How far from a nucleus must an electron be before its electric field gradient there is that of a point charge? Take one electron in a normalized $s$ Gaussian orbital of exponent $a$, with density $f(s)$ at distance $s$ from its centre, and put the nucleus at distance $d$ along $z$. The quantity needed is $\langle T_{zz}\rangle$, the average of $(3u_z^2-u^2)/u^5$, where $\mathbf u$ runs from nucleus to electron and a vanishing sphere around the nucleus is left out. Its negative is the electron's traceless field gradient, in atomic units. The simple formula is $2/d^3$, and the area under the curve below tells what fraction of it survives.

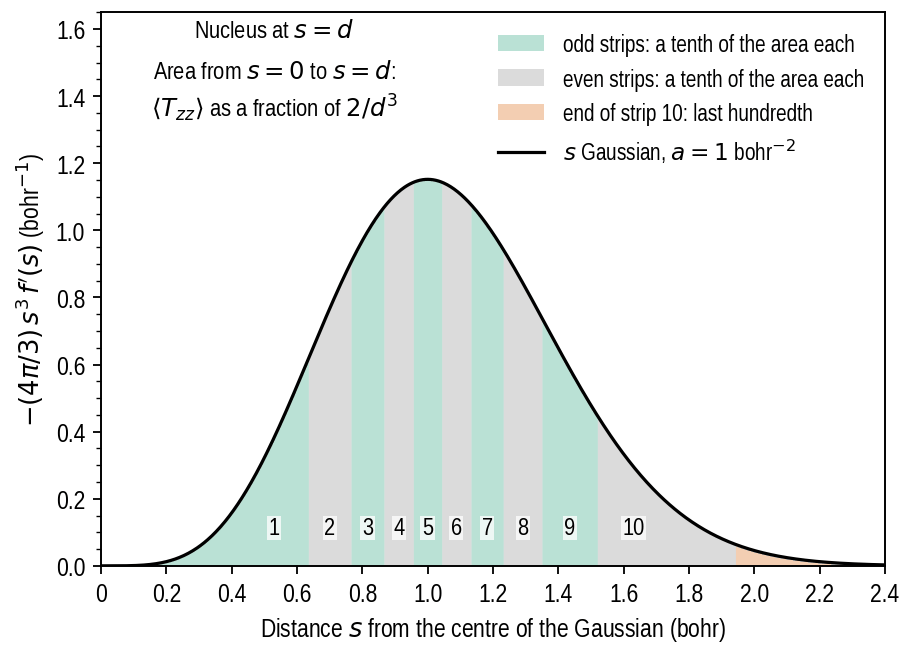

**Proof.** Build the density from uniform balls, all centred on the Gaussian. Since $f$ falls steadily outwards,

$$f(s)=\int_s^\infty[-f'(t)]\,dt ,$$

so the balls with radii between $t$ and $t+dt$ have density $-f'(t)\,dt$ and hold the share $-\frac{4\pi}{3}t^3f'(t)\,dt$ of the electron.

- If $t<d$, the nucleus is outside the ball, which acts as a point charge and contributes its share times $2/d^3$.
- If $t>d$, the nucleus is inside. The potential there is a constant plus a multiple of $s^2$, with the same curvature in every direction. Its traceless part is zero.

Adding the balls gives

$$\langle T_{zz}\rangle=\frac{2}{d^3}\int_0^d\left[-\frac{4\pi}{3}s^3f'(s)\right]ds .\qquad\blacksquare$$

**Test.** There is an independent route for $a=1$ bohr$^{-2}$: differentiate the potential $\operatorname{erf}(\sqrt2\,d)/d$ twice and remove the trace. At $d=1$ bohr this gives 0.901 atomic units, against 2 from the simple formula, a fraction of 0.45. Now count the strips to the left of $s=1$, including the part of the strip that this line cuts. At a tenth per strip, the count gives the same fraction.

Yet 74% of the electron lies within 1 bohr of the centre. Enclosed charge fixes the field at the nucleus, but it is too generous a guide to the field gradient. Part of that charge belongs to balls large enough to contain the nucleus, and each of those contributes nothing.

**Range.** The area still to the right of $d$ is the shortfall from $2/d^3$. For a shortfall of at most a tenth, the nucleus must lie at or beyond the left edge of strip 10. For at most a hundredth, it must reach the orange region, which begins near 1.94 bohr.

Lengths scale as $1/\sqrt a$, so the one-percent condition for any single $s$ Gaussian is

$$d\gtrsim\frac{1.94}{\sqrt a},$$

with $d$ in bohr and $a$ in bohr$^{-2}$. A diffuse function with $a=0.25$ bohr$^{-2}$ therefore needs about 3.9 bohr.